\section*{TEOS oxide growth with by-product inhibition}

\subsection*{1. Result and conventions}

Adsorbed TEOS (T) decays in a unimolecular step on surface sites. A volatile by-product E competes for the same sites. $R$ is the number of decay events per site and unit time:
\begin{equation}
R=\frac{k\,K_TP_T}{1+K_TP_T+K_EP_E}.
\label{law}
\end{equation}
The apparent activation energy is
\begin{equation}
E_{\mathrm{app}}=E_s+(1-\theta_T)\,\Delta H_T-\theta_E\,\Delta H_E .
\label{eapp}
\end{equation}

Conventions:
\begin{itemize}
\item $P_T$, $P_E$: partial pressures at the wafer surface. $K_T$, $K_E$: adsorption constants in inverse pressure.
\item $\theta_T$, $\theta_E$, $\theta_0$: fractions of sites holding T, holding E, and empty. $\theta_0+\theta_T+\theta_E=1$.
\item $\Delta H_i$: molar enthalpy of adsorption from the gas, negative for exothermic adsorption.
\item $R_g$: gas constant. $k$: rate constant of the surface decay, with $E_s=R_gT^2\,d\ln k/dT$.
\item $E_{\mathrm{app}}=R_gT^2\,(\partial\ln R/\partial T)$, taken at fixed $P_T$ and $P_E$.
\end{itemize}

Each decay leaves one SiO$_2$ unit in the film and one fresh site on top of it. With site density $N_s$ and $n_{\mathrm{ox}}$ SiO$_2$ units per film volume, the growth rate is
\begin{equation}
G=\frac{N_s}{n_{\mathrm{ox}}}\,R .
\label{growth}
\end{equation}
$N_s$ and $n_{\mathrm{ox}}$ are taken independent of temperature, so $G$ and $R$ share one activation energy.

Shorthand: $x=K_TP_T$, $y=K_EP_E$.

\subsection*{2. Route A: site balance and van 't Hoff}

\textbf{Step 1: balances.} Adsorption of species $i$ proceeds at the rate $a_iP_i\theta_0$ per site, desorption at $d_i\theta_i$. Decay removes T at the rate $k\theta_T$ and sends its by-products to the gas. In the steady state
\begin{equation}
a_TP_T\theta_0=(d_T+k)\,\theta_T,\qquad a_EP_E\theta_0=d_E\theta_E .
\label{balance}
\end{equation}

\textbf{Step 2: coverages.} Define $K_i=a_i/d_i$ and $\kappa=k/d_T$. Then (\ref{balance}) reads
\begin{equation}
\theta_T=\frac{x}{1+\kappa}\,\theta_0,\qquad \theta_E=y\,\theta_0 .
\end{equation}
Insert both in $\theta_0+\theta_T+\theta_E=1$, solve for $\theta_0$, and multiply $\theta_T$ by $k$:
\begin{equation}
R_{\mathrm{ss}}=k\theta_T=\frac{k\,x}{(1+\kappa)(1+y)+x}.
\label{ss}
\end{equation}

\textbf{Step 3: fast desorption.} Let $\kappa\to0$ at fixed $k$, $x$ and $y$. Equation (\ref{ss}) becomes $R=kx/(1+x+y)$, which is (\ref{law}). At finite $\kappa$ the steady rate lies below (\ref{law}) by the fraction
\begin{equation}
1-\frac{R_{\mathrm{ss}}}{R}=\frac{\kappa(1+y)}{(1+\kappa)(1+y)+x}.
\label{dev}
\end{equation}

\textbf{Step 4: temperature dependence of $K_i$.} The constants $a_i$ and $d_i$ do not depend on coverage. They can therefore be evaluated at adsorption equilibrium, where $K_i=\theta_i/(P_i\theta_0)$. So $K_i$ is an equilibrium constant, and with a standard pressure $P^\circ$ the van 't Hoff equation gives
\begin{equation}
\frac{d\ln(K_iP^\circ)}{dT}=\frac{\Delta H_i}{R_gT^2}.
\label{vh}
\end{equation}

\textbf{Step 5: differentiate.} Take the logarithm of (\ref{law}):
\begin{equation}
\ln R=\ln k+\ln x-\ln(1+x+y).
\end{equation}
At fixed pressures, (\ref{vh}) gives $R_gT^2\,\partial x/\partial T=x\,\Delta H_T$ and $R_gT^2\,\partial y/\partial T=y\,\Delta H_E$. Hence
\begin{equation}
E_{\mathrm{app}}=E_s+\Delta H_T-\frac{x\,\Delta H_T+y\,\Delta H_E}{1+x+y}.
\label{routeA}
\end{equation}
In the limit $\kappa\to0$ the coverages are $\theta_T=x/(1+x+y)$ and $\theta_E=y/(1+x+y)$. Equation (\ref{routeA}) is then (\ref{eapp}).

\subsection*{3. Route B: grand partition function and transition state}

This route uses no adsorption or desorption rates. Energies are per molecule, $\beta=1/(k_BT)$, and all partition functions refer to one common zero of energy for each species.

\textbf{Step 1: gas.} Let $g_i(\beta)$ be the molecular partition function of gas species $i$ per unit volume. An ideal gas at pressure $P_i$ has the activity
\begin{equation}
\lambda_i=\frac{\beta P_i}{g_i}.
\label{activity}
\end{equation}

\textbf{Step 2: one site.} A site is empty (weight 1), holds T (weight $\lambda_Tq_T$) or holds E (weight $\lambda_Eq_E$). Its grand partition function is
\begin{equation}
\xi=1+\lambda_Tq_T+\lambda_Eq_E .
\label{xi}
\end{equation}
The occupancies are
\begin{equation}
\theta_i=\lambda_i\frac{\partial\ln\xi}{\partial\lambda_i}=\frac{\lambda_iq_i}{\xi}.
\label{occ}
\end{equation}
Comparison with $K_iP_i$ identifies $K_i=\beta q_i/g_i$.

\textbf{Step 3: rate.} Let $q^\ddagger$ be the partition function of the decay transition state, with the reaction coordinate removed. Transition-state theory gives the rate per site, with $h$ the Planck constant:
\begin{equation}
R=\frac{1}{\beta h}\,\frac{\lambda_Tq^\ddagger}{\xi}
=\underbrace{\frac{1}{\beta h}\frac{q^\ddagger}{q_T}}_{k}\;\frac{\lambda_Tq_T}{\xi}.
\label{tst}
\end{equation}
With $\lambda_iq_i=K_iP_i$ this is (\ref{law}), and $k$ now has a molecular expression.

\textbf{Step 4: energies.} Mean energies follow from the partition functions: $u_i=-\partial\ln q_i/\partial\beta$ for the adsorbate, $u^\ddagger=-\partial\ln q^\ddagger/\partial\beta$ for the transition state, $u_i^g=-\partial\ln g_i/\partial\beta$ for the gas. The gas enthalpy per molecule is $h_i^g=u_i^g+k_BT$. From (\ref{activity}) at fixed $P_i$,
\begin{equation}
-\frac{\partial\ln\lambda_i}{\partial\beta}=-k_BT-u_i^g=-h_i^g .
\end{equation}
The weight of an occupied site therefore carries the adsorption enthalpy per molecule:
\begin{equation}
-\frac{\partial\ln(\lambda_iq_i)}{\partial\beta}=u_i-h_i^g=\Delta h_i .
\label{dh}
\end{equation}
The sum over the site states gives an ensemble average:
\begin{equation}
-\frac{\partial\ln\xi}{\partial\beta}=\theta_T\Delta h_T+\theta_E\Delta h_E .
\label{mean}
\end{equation}

\textbf{Step 5: activation energy.} Differentiate the first form of (\ref{tst}):
\begin{equation}
-\frac{\partial\ln R}{\partial\beta}=\left(k_BT+u^\ddagger-h_T^g\right)-\left(\theta_T\Delta h_T+\theta_E\Delta h_E\right).
\label{tolman}
\end{equation}
The first bracket measures the transition state from the gas. The second is the mean adsorption enthalpy of a site. The expression for $k$ in (\ref{tst}) gives
\begin{equation}
\varepsilon_s=-\frac{\partial\ln k}{\partial\beta}=k_BT+u^\ddagger-u_T ,
\end{equation}
so the first bracket equals $\varepsilon_s+\Delta h_T$. Multiply (\ref{tolman}) by the Avogadro constant, with $E_s=N_A\varepsilon_s$ and $\Delta H_i=N_A\Delta h_i$. The result is (\ref{eapp}).

\subsection*{4. Consequences near saturation}

\textbf{Orders.} From (\ref{law}),
\begin{equation}
n_T=\frac{\partial\ln R}{\partial\ln P_T}=1-\theta_T,\qquad
n_E=\frac{\partial\ln R}{\partial\ln P_E}=-\theta_E .
\label{orders}
\end{equation}
Hence $E_{\mathrm{app}}=E_s+n_T\Delta H_T+n_E\Delta H_E$. The two orders add up to $\theta_0$. As $\theta_0\to0$, a common scaling of both pressures leaves the rate unchanged, while their ratio still sets it:
\begin{equation}
R\to\frac{k}{1+K_EP_E/(K_TP_T)} .
\end{equation}

\textbf{Activation energy.} Replace $1-\theta_T$ by $\theta_0+\theta_E$ in (\ref{eapp}):
\begin{equation}
E_{\mathrm{app}}=E_s+\theta_0\,\Delta H_T+\theta_E\,(\Delta H_T-\Delta H_E).
\label{sat}
\end{equation}
A site filled with E must exchange it for T before decay, so the difference of the two adsorption enthalpies enters. Full sites give $E_{\mathrm{app}}=E_s$ if E is absent or if $\Delta H_E=\Delta H_T$.

\textbf{Sign of the by-product effect.} At fixed $T$ and $P_T$,
\begin{equation}
\frac{\partial E_{\mathrm{app}}}{\partial y}=\frac{x\,\Delta H_T-(1+x)\,\Delta H_E}{(1+x+y)^2}.
\label{sign}
\end{equation}
For exothermic adsorption, added E lowers $E_{\mathrm{app}}$ when $|\Delta H_E|<|\Delta H_T|\,x/(1+x)$ and raises it when the inequality is reversed.

\textbf{Uniformity.} Small differences across the wafer combine to first order as
\begin{equation}
\frac{\delta G}{G}=n_T\frac{\delta P_T}{P_T}+n_E\frac{\delta P_E}{P_E}+\frac{E_{\mathrm{app}}}{R_gT}\,\frac{\delta T}{T}.
\label{uniform}
\end{equation}

\subsection*{5. Model single-wafer reactor}

The TEOS partial pressure is 5 Torr. All other inputs are assumed parameters of a model:
\begin{itemize}
\item wafer temperature 950 K; by-product pressure 1 Torr, and 4 Torr for comparison;
\item $K_T=$ 4 Torr$^{-1}$ and $K_E=$ 3 Torr$^{-1}$ at that temperature;
\item $\Delta H_T=$ −180 kJ/mol, $\Delta H_E=$ −150 kJ/mol, $E_s=$ 220 kJ/mol;
\item $k=$ 2 s$^{-1}$ and $d_T=$ 1000 s$^{-1}$;
\item $N_s=$ 5 × 10¹⁴ cm$^{-2}$ and $n_{\mathrm{ox}}=$ 2 × 10²² cm$^{-3}$.
\end{itemize}

These give $x=$ 20 and, at 1 Torr of E, $y=$ 3. The occupied fraction is $\theta_T+\theta_E=$ 0.958. Equations (\ref{law}), (\ref{eapp}) and (\ref{growth}) then yield:

\begin{center}
\begin{tabular}{ccccc}
\hline
$P_E$ (Torr) & $\theta_T$ & $\theta_E$ & $G$ (nm/s) & $E_{\mathrm{app}}$ (kJ/mol)\\
\hline
0 & 0.952 & 0 & 0.476 & 211.4\\
1 & 0.833 & 0.125 & 0.417 & 208.8\\
4 & 0.606 & 0.364 & 0.303 & 203.6\\
\hline
\end{tabular}
\end{center}

E slows growth and lowers $E_{\mathrm{app}}$. The second effect agrees with (\ref{sign}): the threshold $|\Delta H_T|\,x/(1+x)$ is 171 kJ/mol, above the assumed $|\Delta H_E|$.

All three curves of $E_{\mathrm{app}}$ against $P_T$, one for each $P_E$ in the table, cross at $P_T=$ 1.25 Torr, where (\ref{sign}) changes sign. Below this pressure E raises $E_{\mathrm{app}}$, and above it E lowers $E_{\mathrm{app}}$. The temperature is fixed at 950 K, and the adsorption constants, adsorption enthalpies and $E_s$ are those listed above.

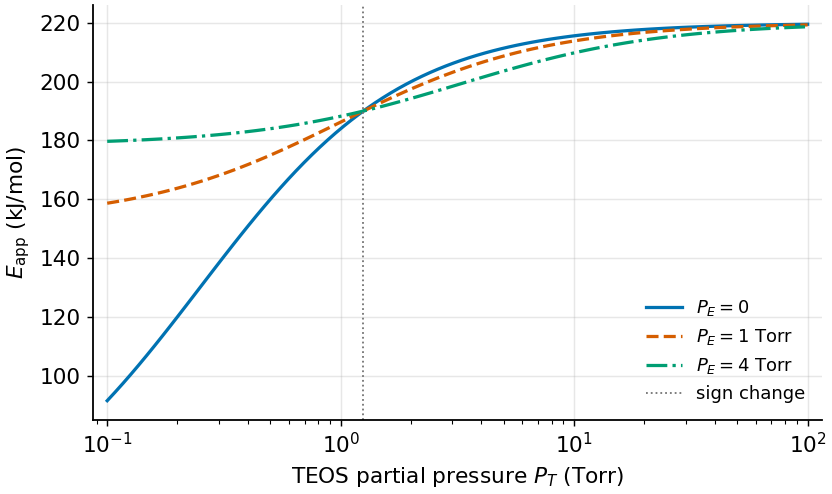

At 1 Torr of E:
\begin{itemize}
\item The orders are $n_T=$ 0.167 and $n_E=$ −0.125.
\item By (\ref{uniform}), a wafer region hotter by 1 K grows faster by 2.78 percent.
\item By (\ref{dev}), the finite desorption rate lowers $R$ by 0.0333 percent relative to (\ref{law}).
\end{itemize}

\subsection*{6. What each route assumes}

\textbf{Both routes.}
\begin{itemize}
\item Identical sites, each holding at most one molecule, with no interaction between neighbours.
\item Ideal gas; irreversible decay of T, first order in $\theta_T$.
\item A decayed site is free again and the number of sites stays constant.
\item $P_T$ and $P_E$ are held fixed in the temperature derivative. If $P_E$ varies with temperature, the measured slope gains the term $n_E\,R_gT^2\,d\ln P_E/dT$.
\end{itemize}

\textbf{Route A.}
\begin{itemize}
\item Mass-action rates with coverage-independent $a_i$ and $d_i$.
\item A steady state, and $k/d_T\to0$ over the temperature interval of the derivative.
\item The van 't Hoff equation for $K_i$. The constant $k$ needs no molecular model, and (\ref{dev}) gives the correction at finite $k/d_T$.
\end{itemize}

\textbf{Route B.}
\begin{itemize}
\item Adsorbed T and E in equilibrium with the gas from the outset, so no correction in $k/d_T$ appears.
\item Transition states populated in equilibrium with adsorbed T, crossed once and without return, and left out of the sum $\xi$.
\item Separable motion along the reaction coordinate, treated classically. The van 't Hoff equation is derived here, as (\ref{dh}), and not presupposed.
\end{itemize}